\section*{Library pitch for linear interpolation of a fringe signal}

\textbf{Result.} Let a transparent film of thickness $d$ and index $n$, probed at normal incidence with vacuum wavelength $\lambda$, give the signal
\begin{equation}
S(d)=S_0+A\cos(kd+\varphi),\qquad k=\frac{4\pi n}{\lambda},
\label{eq:signal}
\end{equation}
with $S_0$, $A>0$, $\varphi$ and $n$ independent of $d$. A library stores $S$ at thicknesses spaced by $h$, and $L(d)$ interpolates linearly between neighbours. Then
\begin{equation}
|S-L|\le \frac{Ak^2h^2}{8},
\label{eq:bound}
\end{equation}
so the error does not exceed a tolerance $e$ if
\begin{equation}
h\le h_*=\frac{1}{k}\sqrt{\frac{8e}{A}}=\frac{\lambda}{4\pi n}\sqrt{\frac{8e}{A}}.
\label{eq:pitch}
\end{equation}
A cell centred on a fringe extremum has the midpoint error
\begin{equation}
E_c=A\left[1-\cos(kh/2)\right].
\label{eq:crest}
\end{equation}

\textbf{Question.} Model SiO$_2$ on Si by Eq.~\eqref{eq:signal}, with assumed values $n=1.5$ and $A=0.1$. For $\lambda=250$~nm and $e=0.001$, the model's pitch is $h_0=h_*=3.75$~nm. How does $h_*$ respond to each change below, with the other parameters fixed, and does the old library still suffice?

\textbf{Reasoning.} The pitch is proportional to the fringe period $2\pi/k$ and to $\sqrt{e/A}$.

(a) Doubling $\lambda$ doubles the period, so $h_*$ doubles.

(b) Raising the index to an assumed $n'=1.65$ shortens the period, so $h_*$ falls by the factor $n/n'$.

(c) Doubling $A$ doubles the curvature $S''$, so $h_*$ falls by the factor $1/\sqrt2$.

(d) Quartering $e$ halves $h_*$, because the bound is quadratic in $h$.

(e) Tilt the beam to $\theta=60^\circ$ in an ambient of index 1. The tangential wavevector $(2\pi/\lambda)\sin\theta$ is conserved, and the round-trip phase $kd$ is $2d$ times the normal wavevector in the film. Hence $k=(4\pi/\lambda)\sqrt{n^2-\sin^2\theta}$. The period lengthens, and $h_*$ rises by the factor $n/\sqrt{n^2-\sin^2\theta}$.

\textbf{Calculation.} The table evaluates $h_*=k^{-1}\sqrt{8e/A}$ for each case. Its last column is Eq.~\eqref{eq:crest} at the old pitch $h_0$, divided by that case's tolerance.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $h_*$ (nm) & Change (\%) & $E_c/e$ at $h_0$\\
\hline
Reference & 3.75 & 0 & 0.998\\
(a) Wavelength doubled & 7.50 & $+100.0$ & 0.250\\
(b) Index raised & 3.41 & $-9.1$ & 1.21\\
(c) Amplitude doubled & 2.65 & $-29.3$ & 2.00\\
(d) Tolerance quartered & 1.88 & $-50.0$ & 3.99\\
(e) Beam tilted & 4.59 & $+22.5$ & 0.666\\
\hline
\end{tabular}
\end{center}

In cases (a) and (e), $h_0<h_*$, so the old pitch suffices once the stored signals are recomputed. In cases (b), (c) and (d), $E_c>e$: a cell of the old pitch centred on an extremum violates the tolerance.

Compared with the reference ($\lambda=250$~nm, $n=1.5$, $A=0.1$, $e=0.001$), cases (a) and (e) lie lower and cases (b), (c) and (d) higher in the plot of $E_c/e$ from Eq.~\eqref{eq:crest} against the pitch $h$. On logarithmic axes the curves are nearly straight with slope 2, and each crosses $E_c=e$ very close to its own $h_*$. At the old pitch $h_0=3.75$~nm, only (b), (c) and (d) are above that line.

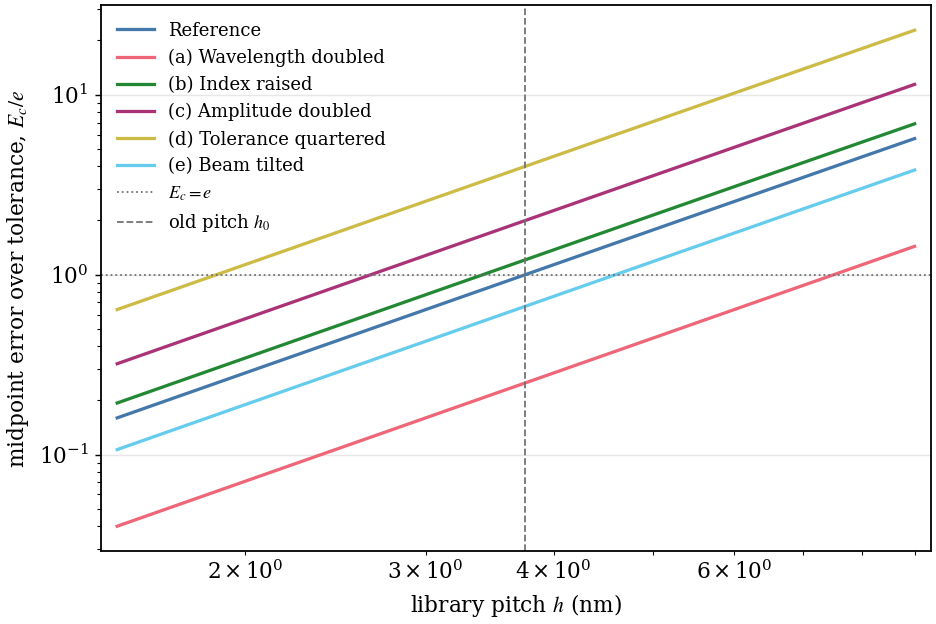

\textbf{Proof.} Fix $d$ inside a cell $[a,a+h]$ and define
\begin{equation}
g(x)=S(x)-L(x)-C\,(x-a)(x-a-h),
\end{equation}
with $C$ chosen so that $g(d)=0$. Since $g$ also vanishes at both ends, Rolle's theorem, applied twice, gives a point $\xi$ in the cell with $g''(\xi)=0$. As $L''=0$, this fixes $C=S''(\xi)/2$, and
\begin{equation}
S(d)-L(d)=-\tfrac12 S''(\xi)\,(d-a)(a+h-d).
\end{equation}
The product $(d-a)(a+h-d)=h^2/4-(d-a-h/2)^2$ is at most $h^2/4$, and $|S''|\le Ak^2$. This proves Eq.~\eqref{eq:bound}; requiring its right side to be at most $e$ gives Eq.~\eqref{eq:pitch}.

In a cell centred on an extremum, both end values equal $S_0\pm A\cos(kh/2)$, so $L$ is constant, while the midpoint signal is $S_0\pm A$. Their difference gives Eq.~\eqref{eq:crest}. Because $E_c/(Ak^2h^2)\to1/8$ as $kh\to0$, the constant in Eq.~\eqref{eq:bound} cannot be lowered.